## Oxide thickness after a pressure ramp in dry O₂

A silicon wafer carries 20 nm of oxide. It is oxidised in pure, dry O₂ at a constant 900 °C. The absolute pressure rises linearly from 1 atm to 10 atm in 600 s, stays at 10 atm for 1800 s, and falls linearly back to 1 atm in 600 s.

I treat the oxidation as first order in O₂, with these assumed model parameters:

- diffusivity of O₂ in the oxide: $D$ = 2.5 × 10⁻⁹ cm²/s
- interface rate constant: $k$ = 1.6 × 10⁻⁴ cm/s
- Henry coefficient: $H$ = 5 × 10¹⁶ cm⁻³ atm⁻¹
- O₂ molecules incorporated per volume of oxide: $N$ = 2.2 × 10²² cm⁻³

The O₂ dissolves as molecules, and the outer oxide surface stays in equilibrium with the gas.

**(a)** What is the final oxide thickness?
**(b)** How long would a run at a constant 10 atm take to give the same thickness?

---

## Answer

**Growth rate.** Let $x$ be the oxide thickness and $p(t)$ the O₂ pressure. Henry's law sets the concentration at the outer surface to $C_0=Hp$. Let $C_i$ be the concentration at the silicon interface. Take the pressure to vary slowly enough that the flux $J$ is uniform across the oxide at each instant. Diffusion and reaction then carry the same flux:

$$J=\frac{D(C_0-C_i)}{x}=kC_i .$$

Eliminating $C_i$ and dividing by $N$ gives

$$\frac{dx}{dt}=\frac{J}{N}=\frac{kHp/N}{1+kx/D}.$$

**Dose law.** Multiply by $(2D/k)(1+kx/D)$:

$$(2x+A)\frac{dx}{dt}=b\,p(t),\qquad A=\frac{2D}{k},\quad b=\frac{2DH}{N}.$$

At fixed temperature $D$, $k$ and $H$ are constants, so $A$ does not depend on pressure, while the parabolic coefficient is $B=bp$. Integrating from the initial thickness $x_i$ gives

$$x^2+Ax=x_i^2+Ax_i+bQ,\qquad Q=\int p\,dt .$$

The positive root is

$$x=-\frac A2+\sqrt{\left(x_i+\frac A2\right)^2+bQ}.$$

**Coefficients.**

$A$ = 2 (2.5 × 10⁻⁹ cm²/s) / (1.6 × 10⁻⁴ cm/s) = 312.5 nm

$b$ = 2 (2.5 × 10⁻⁹ cm²/s)(5 × 10¹⁶ cm⁻³ atm⁻¹) / (2.2 × 10²² cm⁻³) = 1.136 × 10⁻¹⁴ cm² atm⁻¹ s⁻¹

**Dose.** Each ramp contributes its mean pressure times its duration, so the two ramps and the hold give

$Q$ = (1 atm + 10 atm)(600 s) + (10 atm)(1800 s) = 24600 atm s

Hence $bQ$ = 2.795 × 10⁴ nm².

**(a) Thickness.** With $x_i+A/2$ = 176.2 nm,

$x$ = −156.2 nm + [(176.2 nm)² + 2.795 × 10⁴ nm²]$^{1/2}$

**$x$ = 86.7 nm**

**(b) Equivalent time.** The pressure history enters through $Q$ alone, so equal doses give equal thicknesses:

$t$ = $Q/p$ = (24600 atm s) / (10 atm) = **2460 s**

The plot below shows the oxide thickness against time for the ramped run and for a run at a constant 10 atm, both starting from 20 nm at 900 °C with the same model parameters. The constant-pressure run reaches 86.7 nm after 2460 s, while the ramped run, which grows slowly at first, gets there only at its end, after 3000 s.

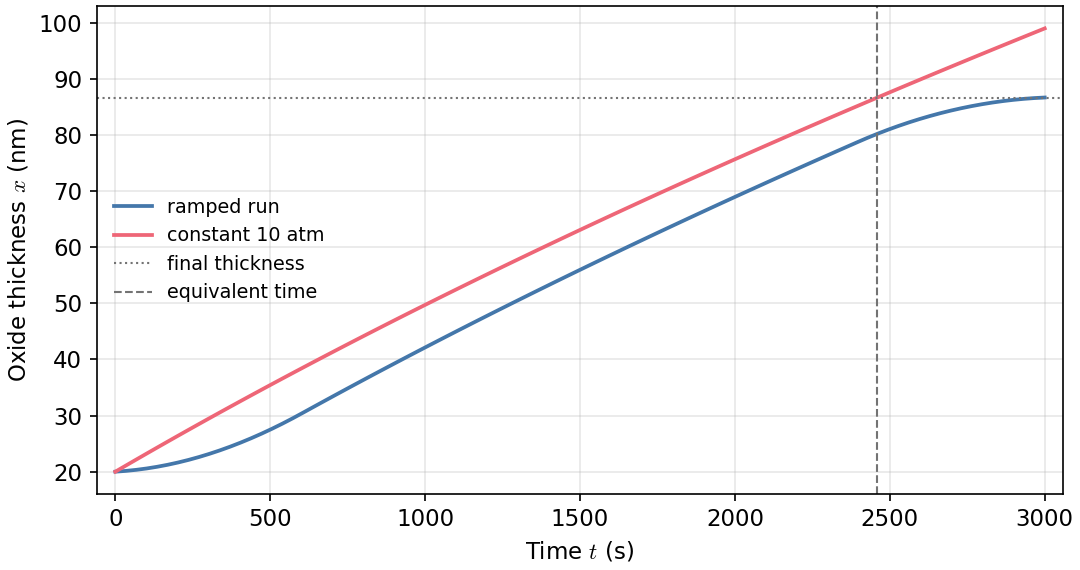

**Check of the uniform flux.** At the final thickness the diffusion time $x^2/D$ is 0.030 s, less than a thousandth of a ramp. Because $J\le DC_0/x$, the oxide thickens during $x^2/D$ by at most a fraction $C_0/N$, which is 2.3 × 10⁻⁵ at 10 atm. Both the pressure and the thickness therefore change little while the concentration profile adjusts.

These results belong to the model with the assumed parameters.